Working notes: does the best-case yield need dice with zero defect density?

The two-moment yield window has an upper end that is reached by a population in which some dice see no defect density at all. I want to know what that end becomes when every die carries at least a small density, with the mean and the variance held fixed.

Setup and conventions

Λ is the mean number of killer defects on a die, that is, defect density times critical area. It varies over the die population. Given Λ, the number of killers on the die is Poisson with mean Λ, and one killer is enough to fail the die. The yield is the probability that a randomly drawn die has no killer:

Y = E[exp(−Λ)].

I write m for the mean of Λ and v for its variance, with v positive and finite. Note that v belongs to Λ and not to the count. The count has variance m + v, because the Poisson scatter adds its own mean.

The setting is a model population of dice on SiC epitaxial wafers, defined by m = 1 and v = 2. The count variance is then 3. No other property of SiC enters.

The result under examination is

exp(−m) ≤ Y ≤ 1 − p + p exp(−m/p), with p = m²/(m² + v).

For the setting, p = 0.3333, and the window runs from 0.3679 to 0.6833.

The assumption I put under the lens is that Λ may come arbitrarily close to zero. I replace it by a floor: Λ ≥ a for every die, with 0 ≤ a < m. Setting a = 0 gives back the original problem.

Derivation with the floor kept in

Let d = m − a be the distance from the floor to the mean. I first look for a two-point law with one atom at the floor. Put weight 1 − p at a and weight p at b = a + h. The mean requires p h = d. The second moment about a requires p h² = d² + v. Dividing the two gives

h = (d² + v)/d, p = d²/(d² + v), b = m + v/d.

From here on p, h and b carry these meanings. At a = 0 they reduce to p = m²/(m² + v) and b = h = m/p.

Next I need a quadratic that lies above exp(−x) on the permitted range and touches it at these two atoms. Take q(x) with q(a) = exp(−a), q(b) = exp(−b) and q′(b) = −exp(−b). Explicitly,

q(x) = exp(−b) [1 − (x − b)] + C (x − b)²,
C = [exp(−a) − (1 + h) exp(−b)]/h².

To get the sign of the gap, fix an x different from a and b, and consider

F(t) = exp(−t) − q(t) − R (t − a)(t − b)²,

with R chosen so that F(x) = 0. Then F vanishes at a, at x and twice at b. Applying Rolle's theorem three times gives a point ξ where F‴(ξ) = 0. Since q‴ = 0, this reads −exp(−ξ) − 6R = 0, so

exp(−x) − q(x) = −(1/6) exp(−ξ) (x − a)(x − b)².

For x ≥ a the right side is never positive. Averaging over the population gives Y ≤ E[q(Λ)]. The average of a quadratic depends on m and v alone, so the two-point law and every other permitted law share the same value of E[q(Λ)]. On the two-point law q equals exp(−x), and therefore

Y ≤ U(a) = (1 − p) exp(−a) + p exp(−b).

Equality requires Λ to sit on a and b with probability one.

Where the assumption enters

The factor (x − a) is the place. With a = 0 it becomes x, and the inequality needs no more than Λ ≥ 0, which a mean count satisfies. So U(0) remains a valid upper bound whether or not there is a floor.

What needs dice at zero density is the sharpness. Equality at U(0) demands that Λ take the values 0 and m/p. If a positive floor forbids 0, a single value is left, and a single value has no variance. This contradicts v > 0. Since U(a) is itself reached by a permitted law, and that law cannot reach U(0), it follows that U(a) < U(0). A gap opens between the old bound and the best yield the population can have.

The lower end does not move. Jensen's inequality gives Y ≥ exp(−m), with or without a floor. To see that no larger lower bound exists, I use the two-point family again, now with its lower atom at m − η and its upper atom at m + v/η. It has mean m and variance v for every positive η, and it respects the floor when η ≤ d. As η → 0, the weight of the upper atom, η²/(η² + v), goes to zero, and the yield tends to exp(−m). The lower end is thus approached but not reached, because Jensen's inequality is strict when v > 0.

The same limit describes the upper end when the floor rises towards the mean: U(a) → exp(−m) as a → m. The floor closes the window from above.

First correction

I differentiate U(a) at fixed m and v. From the formulas above,

dp/da = −2(1 − p)/h,
db/da = v/d² = (1 − p)/p.

Three things change when the floor rises, and each gives one term:

1. The low atom moves up: −(1 − p) exp(−a).
2. Weight passes from the high atom to the low one: +[2(1 − p)/h] [exp(−a) − exp(−b)].
3. The high atom moves up: −p (db/da) exp(−b) = −(1 − p) exp(−b).

Taking out exp(−a), and using b = a + h, I get

dU/da = −exp(−a) (1 − p) [1 + exp(−h) − (2/h)(1 − exp(−h))].

The bracket is positive, because its positivity is the same statement as tanh(h/2) < h/2, which holds for h > 0. The upper end therefore falls at every floor between 0 and m.

At a = 0 this gives the first correction:

U(a) = U(0) − K a + terms of order a²,
K = (1 − p) [1 + exp(−b) − (2/b)(1 − exp(−b))],

with p = m²/(m² + v) and b = m/p.

Size in the SiC model population

With m = 1 and v = 2, the law that reaches U(0) has a fraction 0.6667 of its dice at zero and the rest at b = 3.00. The three terms of the slope are

low atom moving up: −0.6667
weight passing down: +0.4223
high atom moving up: −0.03319

and they add up to −K = −0.2775. The second term cancels a large part of the first. If I had moved the low atom and forgotten to restore the mean and the variance, I would have put the loss at 0.6667 per unit of floor.

K follows from m and v. The floor itself is not fixed by them, so I use assumed values of a and compare the full drop with the first-order term.

Assumed floor a | U(a) | U(0) − U(a) | K a
0.05 | 0.66939 | 0.013873 | 0.013877
0.1 | 0.65550 | 0.027758 | 0.027754
0.2 | 0.62757 | 0.055691 | 0.055508
0.5 | 0.53989 | 0.14338 | 0.13877

I take a = 0.1 as my working case. The best possible yield drops from 0.6833 to 0.6555, which removes 8.80 percent of the width of the original window. The first-order term agrees with the full drop to better than one part in a thousand. At a = 0.5 it falls short of the full drop by 3.2 percent.

The full bound U(a) and the first-order line U(0) − K a are hard to tell apart at small floors, but as the floor nears the mean, U(a) falls visibly below the line and closes on the lower end exp(−m). Both are plotted against a, with m = 1 and v = 2 held fixed.

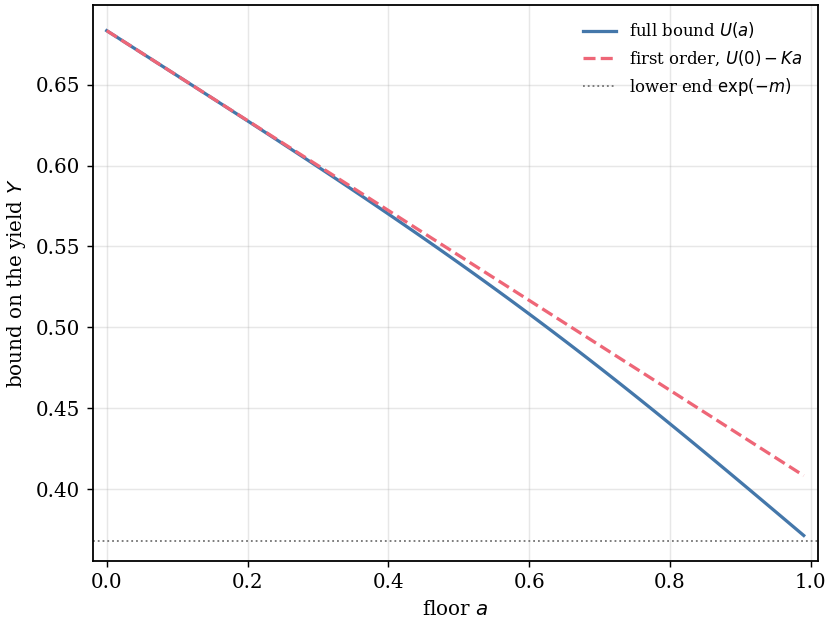

The law that reaches the new bound in the working case has a fraction 0.7117 of its dice at the floor and the rest at 3.222. Both the low group and the density of the high group have grown, as the signs of dp/da and db/da require.

A floor inside the mean is not a floor on top of it

I can write Λ = a + Λ′, where Λ′ ≥ 0 has mean m − a and variance v. Because p and h depend on d and v alone, the bound factorises:

U(a) = exp(−a) U₀(m − a, v),

where U₀(m, v) is the original upper bound. Differentiating at a = 0 gives K = U₀ + ∂U₀/∂m. The first part is the loss from the uniform background. The second is negative here: it returns 0.4057 per unit of floor, because the varying part now has a smaller mean.

If a uniform background were instead added on top of the existing population, the mean would rise to m + a and the variance would stay at v. The bound would become exp(−a) U₀(m, v). For a = 0.1 that costs 0.0650 in yield, against 0.0278 when the measured mean already contains the background. Before I apply the correction I have to settle which of the two cases I am in.

Check on a law inside the window

As a test I take Λ′ to be gamma distributed with mean d and variance v. Its yield is

Y = exp(−a) (1 + v/d)^(−d²/v).

Without a floor this gives 0.5774. With a = 0.1 it gives 0.5633, which lies between exp(−m) and U(a), as it must. The yield of this law drops by 0.0140, less than the drop of the upper bound.

When I can leave the floor out

Suppose I accept an error of 0.01 in the quoted best-case yield, an assumed tolerance. Solving U(0) − U(a) = 0.01 gives a = 0.0360, and the first-order estimate 0.01/K gives 0.0360. Since U(a) falls steadily with a, every smaller floor stays within the tolerance.

My conclusion for this population: exp(−m) and U(0) bound the yield with or without a floor. U(0) is the best attainable yield when dice at zero density are allowed. With a known floor a inside the mean, I replace it by U(a), or to first order by U(0) − K a.